Quarter-power frequency law of a gold tunable capacitor near static pull-in

PROBLEM

A tunable capacitor has a rigid square gold plate above a fixed gold electrode. Four equal gold beams carry the plate. A source holds the voltage V between plate and electrode constant, also while the plate moves. The device is a model with these data:

- Plate side: a = 200 µm
- Gap at zero voltage: g = 2 µm
- Beam length, width and thickness: L = 200 µm, w = 10 µm, t = 2 µm
- Effective moving mass, including the share of the beams: m = 1.6 × 10⁻⁹ kg (assumed)
- Elastic constants of gold at room temperature: C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa (compiled values, Blaschke)

Premises:

- The beams are single crystals free of residual stress, with their edges along the cubic axes. They bend as slender beams with a linear response.
- Each beam is clamped at its outer end. Its inner end moves with the plate, which stays parallel to the electrode.
- The pressure is low: gas damping is set to zero and the permittivity of the gap is ε₀.
- Fringe fields, the plate's weight and any contact potential difference are left out.

Find:

(a) the spring constant k, the frequency f₀ at zero voltage and the pull-in voltage V_PI;
(b) the leading-order law for the small-oscillation frequency f just below V_PI, and its value at a bias 1 % below V_PI;
(c) the frequency and capacitance at that bias without the expansion, and the error of the law;
(d) the distance from pull-in, in millivolts, at which the law gives f = f₀/4.

SOLUTION

(a) Spring, frequency and pull-in voltage

Under uniaxial stress along a cubic axis, the two transverse stresses vanish. The transverse strain is then −C₁₂/(C₁₁ + C₁₂) times the axial strain, and Young's modulus is

E = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 43.0 GPa.

A transverse force P on the guided end of a beam gives the bending moment P(L/2 − s) at distance s from the clamp. Integrating the curvature twice, with zero deflection and slope at the clamp, gives an end deflection PL³/(12EI), where I = wt³/12. One beam thus has stiffness Ewt³/L³. Four beams act in parallel:

k = 4Ewt³/L³
= 4 × (4.30 × 10¹⁰ N/m²) × (1.00 × 10⁻⁵ m) × (2.00 × 10⁻⁶ m)³ / (2.00 × 10⁻⁴ m)³
= 1.72 N/m.

At zero voltage,

f₀ = (1/2π)√(k/m) = (1/2π)√[(1.72 N/m)/(1.6 × 10⁻⁹ kg)] = 5.22 kHz.

Let x be the plate displacement toward the electrode and A = a² = 4.00 × 10⁻⁸ m². The capacitance is C = ε₀A/(g − x), and at constant voltage the attractive force is

F = ½V² dC/dx = ε₀AV²/[2(g − x)²].

With u = x/g, the balance kx = F becomes

u(1 − u)² = λ, where λ = ε₀AV²/(2kg³).

The left side has the derivative (1 − u)(1 − 3u). It rises from u = 0 to its maximum 4/27 at u = 1/3 and then falls until u = 1. For larger λ there is no equilibrium in the gap, so pull-in occurs at λ = 4/27:

V_PI = √[8kg³/(27ε₀A)]
= √[8 × (1.72 N/m) × (2.00 × 10⁻⁶ m)³ / (27 × (8.85 × 10⁻¹² F/m) × (4.00 × 10⁻⁸ m²))]
= 3.392 V.

The unit under the root is N·m/F = J/F = V².

(b) The law near pull-in

For a small displacement ξ about equilibrium, the linearised equation of motion is m d²ξ/dt² = −k_eff ξ, where t here denotes time and

k_eff = k − dF/dx = k − ε₀AV²/(g − x)³.

The balance gives ε₀AV² = 2kx(g − x)². Inserting it,

k_eff/k = 1 − 2u/(1 − u) = (1 − 3u)/(1 − u).

This is positive for u < 1/3, so the stable branch ends at pull-in.

Now set u = 1/3 − δ and ε = 1 − V/V_PI, with δ and ε small and positive. Multiplying out the balance gives

λ = (1/3 − δ)(2/3 + δ)² = 4/27 − δ² − δ³.

The term linear in δ cancels because λ has its maximum at pull-in. Since λ is proportional to V²,

(1 − ε)² = 1 − (27/4)(δ² + δ³), hence 2ε − ε² = (27/4)(δ² + δ³).

To leading order, δ = √(8ε/27). The stiffness ratio is

k_eff/k = 3δ/(2/3 + δ) ≈ 9δ/2 = √(6ε).

Frequency varies as the square root of stiffness, which gives the quarter power:

f ≈ f₀[6(1 − V/V_PI)]^(1/4).

At ε = 1 %, the bias is V = 3.358 V, and the law gives

f ≈ (5.22 kHz) × 0.495 = 2.58 kHz.

(c) Solution without the expansion

Put u = (4/3)sin²φ. The identity sin 3φ = 3 sin φ − 4 sin³φ turns the balance into sin²3φ = (V/V_PI)². The stable branch starts at u = 0, so

φ = (1/3) arcsin(V/V_PI), u = (4/3)sin²φ, f = f₀√[(1 − 3u)/(1 − u)].

At the same bias, u = 0.2804. The plate has moved by x = ug = 0.561 µm, and

f = (5.22 kHz) × 0.470 = 2.45 kHz.

The capacitance has risen from ε₀A/g = 0.177 pF to

C = (0.177 pF)/(1 − u) = 0.246 pF.

The law is high by 5.4 %. The next order of the expansion explains this error. From the relations in (b),

(f/f₀)⁴ = (81/4)δ²(1 − 3δ + …) and 6ε = (81/4)δ²(1 + δ + …).

Their quotient is 1 − 4δ + …, and its fourth root is 1 − δ + …. With δ ≈ (2/9)√(6ε),

f ≈ f₀(6ε)^(1/4)[1 − (2/9)√(6ε)].

The relative error of the law therefore shrinks as √ε. Three biases show the trend:

Distance ε below V_PI | f/f₀ from the law | f/f₀ without expansion | Excess of the law
10 % | 0.880 | 0.754 | 17 %
1 % | 0.495 | 0.470 | 5.4 %
0.1 % | 0.278 | 0.274 | 1.7 %

(d) Bias for one quarter of f₀

Solving the law for the distance from pull-in gives

V_PI − V = (V_PI/6)(f/f₀)⁴.

For f/f₀ = 1/4,

V_PI − V = (3.392 V)/6 × (1/4)⁴ = 2.21 mV.

At this bias the solution without expansion gives f/f₀ = 0.2466, slightly below the target, as the negative correction in (c) requires. The fourth power sets the voltage tolerance: in the law, halving the frequency again divides the remaining distance to pull-in by 16.

The frequency ratio f/f₀ is plotted against the distance ε below V_PI on logarithmic axes, from the law and without expansion; both curves depend on ε alone, so no device dimension has to be fixed. The law is a straight line that the full solution approaches from below as ε shrinks, and the two nearly coincide where they cross the level 1/4. Far from pull-in they separate: the full solution levels off at 1, its value at zero voltage, while the law rises past it.

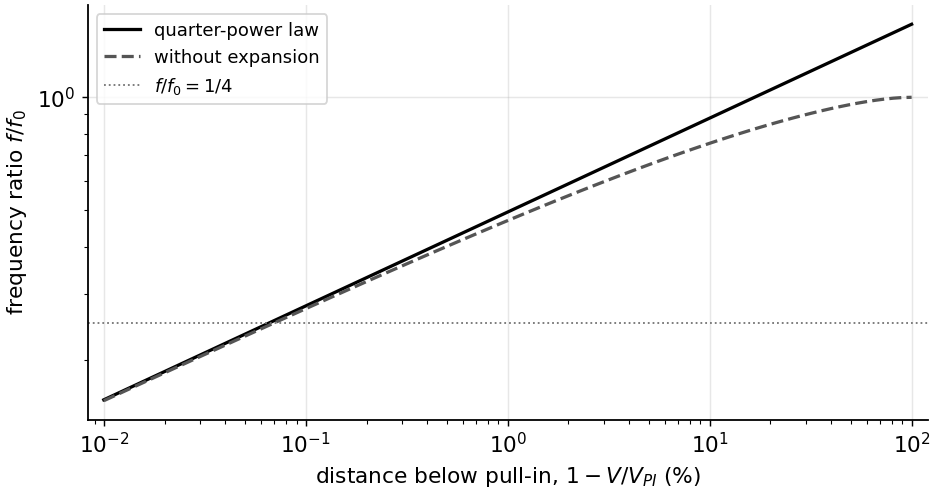

RESULTS

- k = 1.72 N/m, f₀ = 5.22 kHz, V_PI = 3.392 V
- At 1 % below pull-in: f = 2.58 kHz from the law, 2.45 kHz without expansion, and C = 0.246 pF
- The law gives f₀/4 at 2.21 mV below pull-in

These are results of the model, and the frequencies rest on the assumed mass.